Dear colleague,

The position and intensity of the OH stretching band of phenol, free and bound to an ether or to pyridine, determine two charges of a two-state model of the hydrogen bond: the dipole slope of the uncoupled bond, and the amplitude of the charge flux that the coupling adds. I extract both below, carry the errors through, and show which parameters the bands leave open.

**The data.** These values are made for the exercise and rounded as your measurements would be. What I infer from them belongs to the model, not to the real complexes.

| Sample | Index | Wavenumber $\tilde\nu$ (cm⁻¹) | Its standard error $\sigma$ (cm⁻¹) | Intensity $A$ (km/mol) |
|---|---|---|---|---|
| Free phenol | 0 | 3650 | 2 | 60 |
| With ether | E | 3340 | 10 | 720 |
| With pyridine | P | 3130 | 20 | 1450 |

Here $A$ is the Napierian molar absorption coefficient integrated over wavenumber. Each $A$ has a relative standard error $r$ = 0.05, and all six errors are independent.

I read the bands in the double-harmonic approximation. A proton coordinate $x$, with an assumed mass $M$ = 1 amu, moves in a potential $E(x)$ with angular frequency $\omega=2\pi c\tilde\nu=\sqrt{E''/M}$. The dipole has the slope $q=\mu'$, and both derivatives are taken at the minimum. For randomly oriented molecules in the vibrational ground state and a refractive index of 1, the golden rule gives $A=N_A\omega|\mu_{01}|^2/(6\varepsilon_0\hbar c^2)$ in SI units. The oscillator's transition dipole obeys $|\mu_{01}|^2=\tfrac12q^2\hbar/(M\omega)$, so the frequency cancels:

$$A=Kq^2,\qquad K=\frac{N_A}{12\varepsilon_0c^2M}.\tag{1}$$

With $e$ the elementary charge, $Ke^2$ = 975 km/mol.

**The model.** State 1 has the proton on phenol, and state 2 has it on the acceptor. Their diabatic energies are

$$V_1=\tfrac12k(x+x_0)^2,\qquad V_2=\tfrac12k(x-x_0)^2+2b,$$

and a constant matrix element $\Delta\ge0$ couples them. The dipole operator is diagonal in these states and lies along one axis, with $\mu_1=\mu_c+q_0x-m$ and $\mu_2=\mu_c+q_0x+m$, where $\mu_c$ is a constant. Thus $m$ is half the difference of the diabatic dipoles. I orient the dipole axis so that $q_0>0$.

I take $k$, $x_0$, $m$ and $q_0$ to be common to both complexes, while $\Delta$ and $b$ depend on the acceptor. Free phenol is state 1 with $\Delta=0$, so it has the frequency $\omega_0=\sqrt{k/M}$ and the slope $q_0$.

Write $g=(V_2-V_1)/2=b-kx_0x$ and $R=\sqrt{g^2+\Delta^2}$. The proton moves on the lower adiabatic surface, where state 2 has the weight $(1-g/R)/2$. Hence

$$E=\tfrac12k(x^2+x_0^2)+b-R,\qquad \mu=\mu_c+q_0x-m\,\frac gR .$$

The force vanishes at the point $x_e$ where

$$E'=kx+kx_0\,\frac gR=0.\tag{2}$$

Since $(g/R)'=-kx_0\Delta^2/R^3$, differentiation gives

$$E''=k-\frac{k^2x_0^2\Delta^2}{R^3},\qquad \mu'=q_0+\frac{mkx_0\Delta^2}{R^3}.\tag{3}$$

The last term is the charge flux: moving the proton shifts weight between two states of different dipole. The same factor $\Delta^2/R^3$ softens the bond. Eliminating it yields

$$q=q_0+Qy,\qquad Q=\frac m{x_0},\qquad y=1-\frac{\omega^2}{\omega_0^2}=\frac{kx_0^2\Delta^2}{R^3}.\tag{4}$$

In the symmetric case $b=0$ the flux term is $mkx_0\Delta^2/(k^2x_0^2x^2+\Delta^2)^{3/2}$. For $\Delta<kx_0^2$ there are two minima, at which (2) requires $R=kx_0^2$, and the term equals $m\Delta^2/(k^2x_0^5)$. The offset $b$ has dropped out of the relation between $q$ and $y$, so that relation covers your unsymmetrical complexes too. For positive $q$ it reads

$$\sqrt A-\sqrt{A_0}=\sqrt K\,Q\left(1-\frac{\tilde\nu^2}{\tilde\nu_0^2}\right).\tag{5}$$

This is an Iogansen-type link between intensity and red shift. With $s=1-\tilde\nu/\tilde\nu_0$ the bracket is $s(2-s)$, so to first order $\sqrt A$ rises in proportion to the shift.

**Inversion and errors.** By (1), the free band gives $q_0$ = (0.248 ± 0.006) $e$, the relative error being $r/2$. Each complex $j$ = E, P then gives its own estimate

$$Q_j=\frac{q_j-q_0}{y_j}.$$

An intensity leaves the sign of $q_j$ open. I first take $q_j=+\sqrt{A_j/K}$ and test the other signs afterwards.

I propagate errors to first order. From $dq=\tfrac12q\,dA/A$ and $dy_j=-2(1-y_j)(d\tilde\nu_j/\tilde\nu_j-d\tilde\nu_0/\tilde\nu_0)$ it follows that

$$dQ_j=\frac{q_j}{2y_j}\frac{dA_j}{A_j}-\frac{q_0}{2y_j}\frac{dA_0}{A_0}+h_j\left(\frac{d\tilde\nu_j}{\tilde\nu_j}-\frac{d\tilde\nu_0}{\tilde\nu_0}\right),\qquad h_j=\frac{2Q_j(1-y_j)}{y_j}.$$

The complex's own band contributes the errors $a_j=q_jr/(2y_j)$ and $f_j=h_j\sigma_j/\tilde\nu_j$. The free band contributes $u_j=q_0r/(2y_j)$ and $v_j=h_j\sigma_0/\tilde\nu_0$. Both estimates share the free band, so their covariance matrix is

$$C_{jj}=a_j^2+f_j^2+u_j^2+v_j^2,\qquad C_{EP}=u_Eu_P+v_Ev_P.$$

| Acceptor | $y_j$ | $q_j/e$ | $Q_j/e$ | $a_j/e$ | $f_j/e$ | $u_j/e$ | $v_j/e$ | $\sqrt{C_{jj}}/e$ |
|---|---|---|---|---|---|---|---|---|
| Ether | 0.163 | 0.859 | 3.76 | 0.132 | 0.116 | 0.038 | 0.021 | 0.18 |
| Pyridine | 0.265 | 1.22 | 3.67 | 0.115 | 0.130 | 0.023 | 0.011 | 0.18 |

In each row the complex's own band supplies more than nine tenths of the variance, so that is the band you should remeasure. At fixed $Q$, $r$ and wavenumber errors, all four contributions grow as $1/y_j$ when $y_j\to0$: a very weak acceptor gives a poor estimate.

**Testing the line and the sign.** The model requires $Q_E=Q_P$. The difference of the estimates has the variance

$$S^2=C_{EE}+C_{PP}-2C_{EP}.$$

The data give $Q_E-Q_P$ = 0.09 $e$ with $S$ = 0.25 $e$, so they agree within one standard error.

If both $q_j$ were negative, the same formulas would give $Q_E$ = −6.81 $e$ and $Q_P$ = −5.55 $e$. These differ by 3.7 times the standard error recomputed for that choice, and I reject it at a threshold of three. Mixed signs would give the two estimates opposite signs, because $|q_j|>q_0$ in both complexes. The second acceptor thus settles that the flux adds to the slope of the free bond.

The combination $Q=\lambda Q_E+(1-\lambda)Q_P$ has the variance $\lambda^2C_{EE}+(1-\lambda)^2C_{PP}+2\lambda(1-\lambda)C_{EP}$. Setting its derivative to zero gives

$$\lambda=\frac{C_{PP}-C_{EP}}{S^2},\qquad \sigma_Q^2=\frac{C_{EE}C_{PP}-C_{EP}^2}{S^2}.$$

With $\lambda$ = 0.49, the result is

**$Q=m/x_0$ = (3.71 ± 0.13) $e$.**

A calibration factor common to your three intensities would multiply $q_0$ and both $Q_j$ by its square root, as would a factor in the assumed $M$. Such an error escapes the test above and cancels in $Q/q_0$.

The test of the line (4) and of the sign becomes visible when $q$ is plotted against $y$, with both lines starting from free phenol at $q_0$ = 0.248 $e$. With positive $q_j$, both complexes lie close to the line with the combined $Q$ = 3.71 $e$. With negative $q_j$, the line drawn through the ether point passes below the pyridine point, which is the disagreement that rejects this sign.

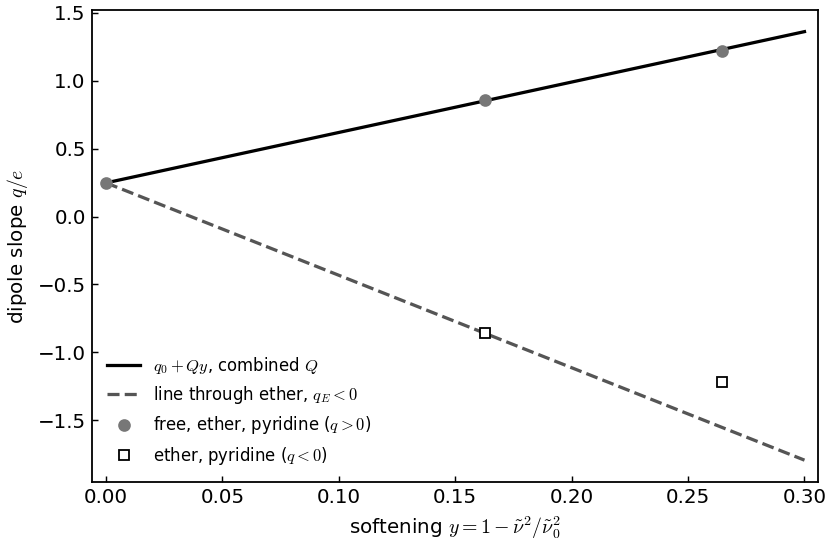

**What the bands leave open.** Equation (5) contains $m$ and $x_0$ through their ratio. With an assumed $x_0$ = 0.25 Å, the model's dipole difference is $\mu_2-\mu_1=2Qx_0$ = (8.9 ± 0.3) D, and it scales in proportion to $x_0$.

The coupling is confined to an interval. Suppose that the proton sits on the phenol side, $x_e<0$, and that the transferred state is not the lower one, $b\ge0$. Equation (2) gives $x_e=-x_0g/R$, so $g>0$. Inserting this in the definition of $g$ gives $b=g(1-1/\rho)$, where $\rho=R/(kx_0^2)$ at the minimum. Therefore $\rho\ge1$. From (4),

$$\Delta=kx_0^2\sqrt{y\rho^3},\qquad g=R\sqrt{1-y\rho}.$$

Every $\rho$ with $1\le\rho<1/y$ reproduces the same wavenumber and intensity, so

$$kx_0^2\sqrt y\le\Delta<\frac{kx_0^2}{y}.$$

The lower end, $\Delta_{\min}$, is the symmetric case. Because $k=M\omega_0^2$, its error is

$$\frac{d\Delta_{\min}}{\Delta_{\min}}=2\frac{dx_0}{x_0}+\frac{1+y}{y}\frac{d\tilde\nu_0}{\tilde\nu_0}-\frac{1-y}{y}\frac{d\tilde\nu}{\tilde\nu}.$$

At the assumed $x_0$, held fixed, $kx_0^2$ = 3.06 eV. Then $\Delta_{\min}$ is (1.23 ± 0.02) eV for the ether and (1.58 ± 0.03) eV for pyridine.

To select one point in the interval you need a further datum. The OH elongation on binding is

$$x_e+x_0=x_0\left(1-\sqrt{1-y\rho}\right),$$

which increases strictly with $\rho$. For a given $x_0$, one elongation per complex therefore fixes $\rho$, and with it both $\Delta$ and $b$.